# The electron barrier at a small pinned disc

A metal of work function $W$ touches n-type silicon. Over a disc of 20 nm radius, the silicon's conduction-band edge is pinned 0.60 eV above the Fermi level. Elsewhere on the surface it follows the metal, at $W - 4.05$ eV. An electron leaving the silicon must climb over the band edge, whose height is mapped here in a cut through the disc axis. Depth increases upwards, so the metal lies along the bottom.

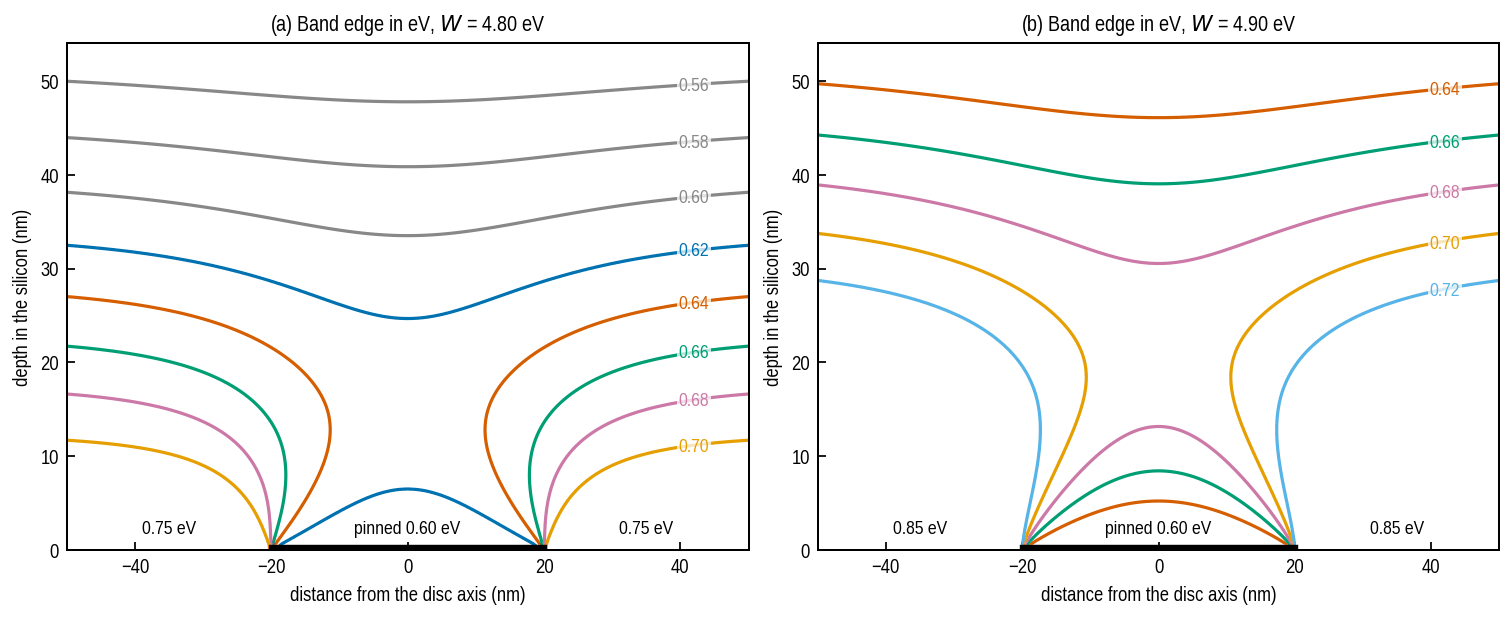

**Two contributions.** Positive dopant charge bends the band, so far from the disc the edge simply falls with depth. The disc adds a local dip to this slope. By Laplace's equation, the dip fades over a depth comparable to the disc's radius: on the axis, at a depth of one radius, only $1 - 1/\sqrt{2} \approx 0.29$ of it remains.

**A pass.** Moving inwards from the disc, the fading dip first lifts the band edge faster than the dopant charge lowers it. Deeper down, the dopant charge wins. The axis therefore has a maximum, while sideways from it the edge rises towards the higher surroundings. Such a point is a saddle, and it is the lowest way out through the disc.

**Reading its height.** In each panel, find the highest level whose line crosses the axis twice, once below the pass and once above it. The next higher level splits into left and right branches that never reach the axis. The pass lies between these two levels, so take their midpoint.

**What the metal still controls.** From (a) to (b), $W$ rises by 0.10 eV and your midpoint by 0.06 eV. The disc's effective barrier thus follows the metal with a slope of about 0.6, although its surface is fixed. At 300 K, where $kT = 0.02585$ eV, the current over the pass falls by about $e^{0.06/0.02585} \approx 10$, if the pass keeps its width. Since each height is known only to ±0.01 eV, the factor could be anywhere from 5 to 22.